# How mutual neutralisation of Cl₂⁺ and Cl⁻ responds to a change

**Lecturer.** Take a chlorine etcher in which Cl₂⁺ and Cl⁻ destroy each other by charge transfer. The model says that a pair neutralises whenever its separation falls to a capture radius $R_c$. Here is the question.

> **Base state.** Both ion species are at 600 K. The chlorine is the isotope of mass $m$ = 35 amu, so the ion masses are taken as $2m$ for Cl₂⁺ and $m$ for Cl⁻. The capture radius is assumed to be 1 nm.
>
> **Changes, one at a time, all else fixed.**
>
> (a) The temperature of both ions is doubled.
> (b) The capture radius is doubled.
> (c) The positive ion is Cl⁺ instead of Cl₂⁺.
> (d) The temperature of Cl⁻ alone is doubled.
> (e) In a separate hot state, both ions go from $T=W/4$ to $T=4W$, where $W=e^2/(4\pi\varepsilon_0R_c)$.
>
> Does the rate coefficient $K$ rise or fall, and by what factor?

Conventions: $T$ is an energy, Boltzmann's constant times the kelvin temperature. The number of neutralisations per volume and time is $Kn_+n_-$. The ions move classically, each pair feels its own unscreened Coulomb attraction, and the velocities are Maxwellian.

**Student.** Then (a) is easy. Hotter ions move faster, they meet more often, and $K$ rises as $\sqrt T$.

**Lecturer.** That would follow if the target area stayed fixed. Does it?

**Student.** The radius is fixed, so the area is $\pi R_c^2$.

**Lecturer.** The ions attract, so their paths bend inward. Let $\mu$ be the reduced mass, $v$ the relative speed at large separation, $E=\mu v^2/2$ and $b$ the impact parameter. Angular momentum is conserved, so at separation $r$ the radial kinetic energy is

$$E-\frac{Eb^2}{r^2}+\frac{e^2}{4\pi\varepsilon_0 r}.$$

At closest approach it vanishes, which gives

$$b^2=r^2+\frac{e^2r}{4\pi\varepsilon_0E}.$$

**Student.** Couldn't a pair be turned back farther out, before it gets to that $r$?

**Lecturer.** The right side grows steadily with $r$, so each $b$ has one turning point, and the radial kinetic energy is positive everywhere outside it. The pair therefore reaches $R_c$ if $b^2$ is at most the right side at $r=R_c$. The capture cross section is

$$\sigma=\pi R_c^2\left(1+\frac{W}{E}\right).$$

**Student.** So slow pairs see a bigger target. But they also arrive more slowly. Who wins?

**Lecturer.** Average $\sigma v$ over the Maxwellian distribution of relative velocity:

$$K=\pi R_c^2\left(\langle v\rangle+\frac{2W}{\mu}\left\langle\frac1v\right\rangle\right).$$

The two averages are

$$\langle v\rangle=\sqrt{\frac{8T}{\pi\mu}},\qquad \left\langle\frac1v\right\rangle=\sqrt{\frac{2\mu}{\pi T}}=\frac{\mu}{2T}\langle v\rangle .$$

Hence

$$K=\pi R_c^2\sqrt{\frac{8T}{\pi\mu}}\left(1+x\right),\qquad x=\frac WT=\frac{e^2}{4\pi\varepsilon_0R_cT}.$$

The 1 is the geometric part, and $x$ is the part due to focusing. For cold ions, meaning $x\gg1$, the focusing part dominates and

$$K\simeq\pi R_c^2\,W\sqrt{\frac{8}{\pi\mu T}}\;\propto\;\frac{R_c}{\sqrt{\mu T}},$$

because $W$ itself is proportional to $1/R_c$.

## Reasoning first

**Student.** Are the ions in the etcher cold in that sense?

**Lecturer.** Compare two energies. In the base state $T$ is 0.0517 eV, and with the assumed radius $W$ is 1.44 eV. Their ratio is $x$ = 27.9. The focusing part is more than ten times the geometric part, so the cold form gives the sign and a first size.

**Student.** Then I take back (a). $K$ goes as $T^{-1/2}$, so doubling $T$ multiplies it by $1/\sqrt2$. It falls. But surely the ions still meet faster?

**Lecturer.** They do: the mean speed rises by $\sqrt2$. In the focusing part, however, the area is proportional to $1/E$, so doubling the temperature halves its typical size. The product of $\sqrt2$ and $1/2$ is $1/\sqrt2$.

**Student.** For (b) I insist on a factor 4. Double the radius of a sphere and its cross section quadruples.

**Lecturer.** For straight paths, yes. Here the larger sphere has a shallower well at its edge: $W$ halves when $R_c$ doubles. The focusing part $\pi R_c^2W/E$ therefore gains a factor $4\times\frac12=2$. The first estimate is a doubling of $K$.

**Student.** In (c), Cl⁺ is lighter than Cl₂⁺, so the pair flies past faster. Less time to bend the path, a smaller target, a lower $K$?

**Lecturer.** Look at what the target area depends on. In $\sigma$ the mass enters through $E$ alone, and the distribution of $E$ at a given temperature doesn't contain the mass. A lighter pair is faster, but the force also accelerates it more. The area is unchanged on average and the speed is higher, so $K$ rises as $\mu^{-1/2}$.

**Student.** With which masses? The positive ion has lost half its mass, so I'd say a factor $\sqrt2$.

**Lecturer.** It's the reduced mass that counts. For Cl₂⁺ with Cl⁻,

$$\mu=\frac{2m\cdot m}{3m}=\frac{2m}{3},$$

and for Cl⁺ with Cl⁻ it is $m/2$. The ratio is $4/3$, so $K$ rises by $\sqrt{4/3}$. This holds for every $x$, since $\mu$ appears in the prefactor and nowhere else. It does use the condition that $R_c$ stays fixed when the ion is exchanged.

**Student.** Now (d). One of the two species is doubled in temperature, so that's half of a doubling. I put $3T/2$ into the formula.

**Lecturer.** That weights the two ions equally. The rate depends on their relative velocity. Each Cartesian component of an ion's velocity is Gaussian with variance $T_\pm/m_\pm$, and for independent ions the variances add. The relative velocity is again Maxwellian, with an effective temperature $T_r$ defined by

$$\frac{T_r}{\mu}=\frac{T_+}{m_+}+\frac{T_-}{m_-},\qquad T_r=\frac{m_-T_++m_+T_-}{m_++m_-}.$$

With $m_+=2m$ and $m_-=m$,

$$T_r=\frac{T_++2T_-}{3}.$$

**Student.** So the lighter ion counts twice as much as the heavier one.

**Lecturer.** Yes, because at equal temperature its velocity variance is twice as large. Doubling $T_-$ alone gives $T_r=5T/3$, and the first estimate for $K$ is a factor $\sqrt{3/5}$. It falls, but less than in (a).

**Student.** Then (e) is a fall as well, and a large one. The temperature goes up sixteenfold, so $K$ drops to a quarter.

**Lecturer.** You're using the cold form at $T=4W$, where $x=1/4$. Its premise $x\gg1$ has gone. Write the full result with $u=T/W$:

$$K\propto\sqrt u\left(1+\frac1u\right)=\sqrt u+\frac1{\sqrt u}.$$

What happens if you replace $u$ by $1/u$?

**Student.** The two terms swap places. And $W/4$ and $4W$ are such a pair, so $K$ is the same at both ends. Are you telling me that temperature has no effect there?

**Lecturer.** The end points agree, but the values between them don't. The derivative of $\sqrt u+1/\sqrt u$ is $(u-1)/(2u^{3/2})$, negative below $u=1$ and positive above it. So $K$ falls until $T=W$, then rises. At the minimum the sum is 2, while at either end it is $5/2$. On the way, $K$ drops to $4/5$ of its starting value and comes back.

How do the two parts of $K$ combine to give equal end points with a dip between them? The plot shows the full $K$, its focusing part and its geometric part against $T/W$, with both ions at the same temperature and $R_c$ and $\mu$ held fixed. The falling focusing part meets the rising geometric part at $T=W$, where their sum is lowest, and the sum is equally high at $W/4$ and $4W$.

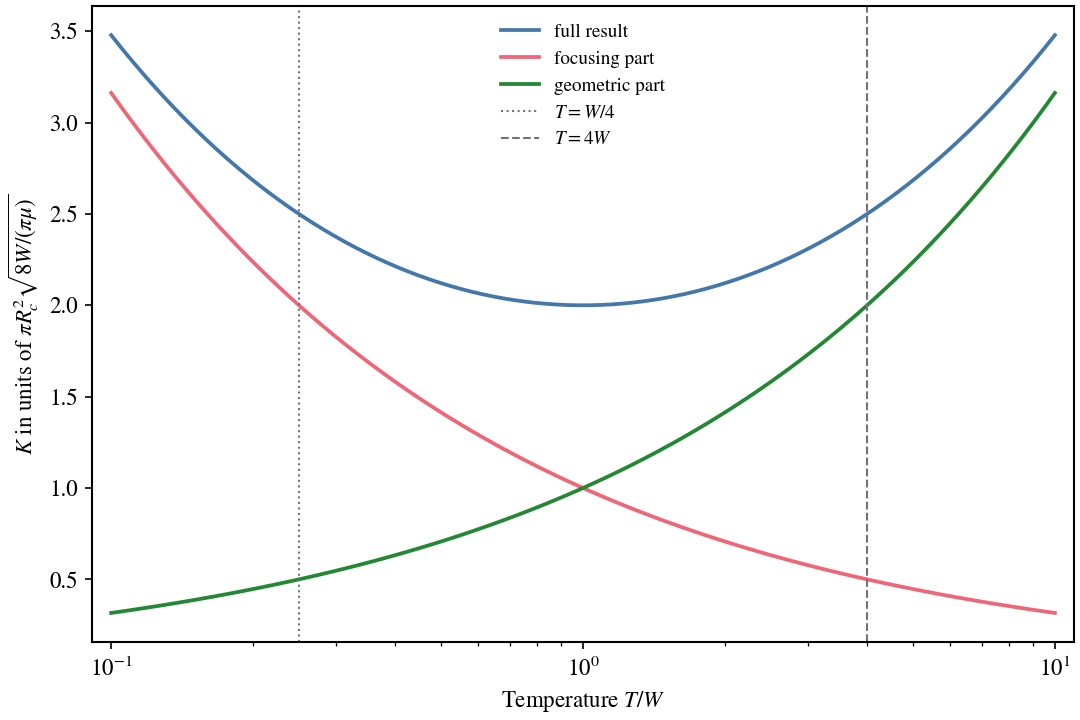

## Then the calculation

**Student.** Fine, but in (a) to (d) you threw away the geometric part for three of the answers. Put it back.

**Lecturer.** Let the effective temperature be multiplied by $q$. Then $x$ becomes $x/q$, and

$$\frac{K(qT)}{K(T)}=\sqrt q\,\frac{1+x/q}{1+x}=\frac{1}{\sqrt q}\,\frac{q+x}{1+x}.$$

If instead the radius is multiplied by $q$, $x$ again becomes $x/q$, but the prefactor gains $q^2$:

$$\frac{K(qR_c)}{K(R_c)}=q^2\,\frac{1+x/q}{1+x}=q\,\frac{q+x}{1+x}.$$

Both contain the same correction $(q+x)/(1+x)$. For $q>1$ it is greater than 1.

**Student.** So the fall on heating is weaker than the first estimate, and the rise with radius is stronger.

**Lecturer.** Right. The geometric part grows with $T$ and grows as $R_c^2$, so it pulls upward in both cases. For the base state, $\mu$ is 23.3 amu and the mean relative speed is 738 m/s. The full formula gives $K$ = 6.69 × 10⁻⁸ cm³/s. Now the changes:

| Change | First estimate of the factor | Factor from the full result | Change in $K$ |
|---|---|---|---|
| (a) both temperatures doubled | 0.707 | 0.732 | −26.8 % |
| (b) capture radius doubled | 2 | 2.07 | +107 % |
| (c) Cl⁺ in place of Cl₂⁺ | 1.15 | 1.15 | +15.5 % |
| (d) Cl⁻ temperature doubled | 0.775 | 0.792 | −20.8 % |
| (e) both ions from $W/4$ to $4W$ | not applicable | 1 | none between the end points |

These values belong to the model with its assumed radius.

**Student.** Suppose I heat the Cl₂⁺ alone instead. Do I get the rest of the fall in (a)?

**Lecturer.** Work it out before you answer. What is $T_r$?

**Student.** $(2T+2T)/3=4T/3$. So $q=4/3$, and $K$ falls again.

**Lecturer.** By 12.4 %, which is a smaller fall than for heating Cl⁻. The two steps don't add as percentages, because $K$ is not linear in $T_r$. What adds is the rise in $T_r$: $2T/3$ from Cl⁻ and $T/3$ from Cl₂⁺, together the full $T$ of change (a).

**Student.** And if the temperature of both ions shifts by just a per cent or so, must I run the whole formula?

**Lecturer.** For a small change, use the logarithmic slope:

$$\frac{d\ln K}{d\ln T}=\frac12-\frac{x}{1+x}=\frac{1-x}{2(1+x)}.$$

In the base state it is −0.465. A rise of 1 % in temperature then lowers $K$ by about 0.465 %. The slope tends to $-1/2$ for $x\gg1$, vanishes at $x=1$, and tends to $+1/2$ for $x\ll1$.

**Student.** So my first answer, $K$ rising as $\sqrt T$, was the hot limit.

**Lecturer.** Yes. The sign of the response is set by $T$ against $W$: below $W$, a small rise in temperature lowers $K$, and above $W$ it raises $K$. For a finite step from $T$ to $qT$ with $q>1$, the symmetry between $u$ and $1/u$ gives the test: $K$ falls if $\sqrt q\,T<W$, is unchanged if the two are equal, and rises if $\sqrt q\,T>W$.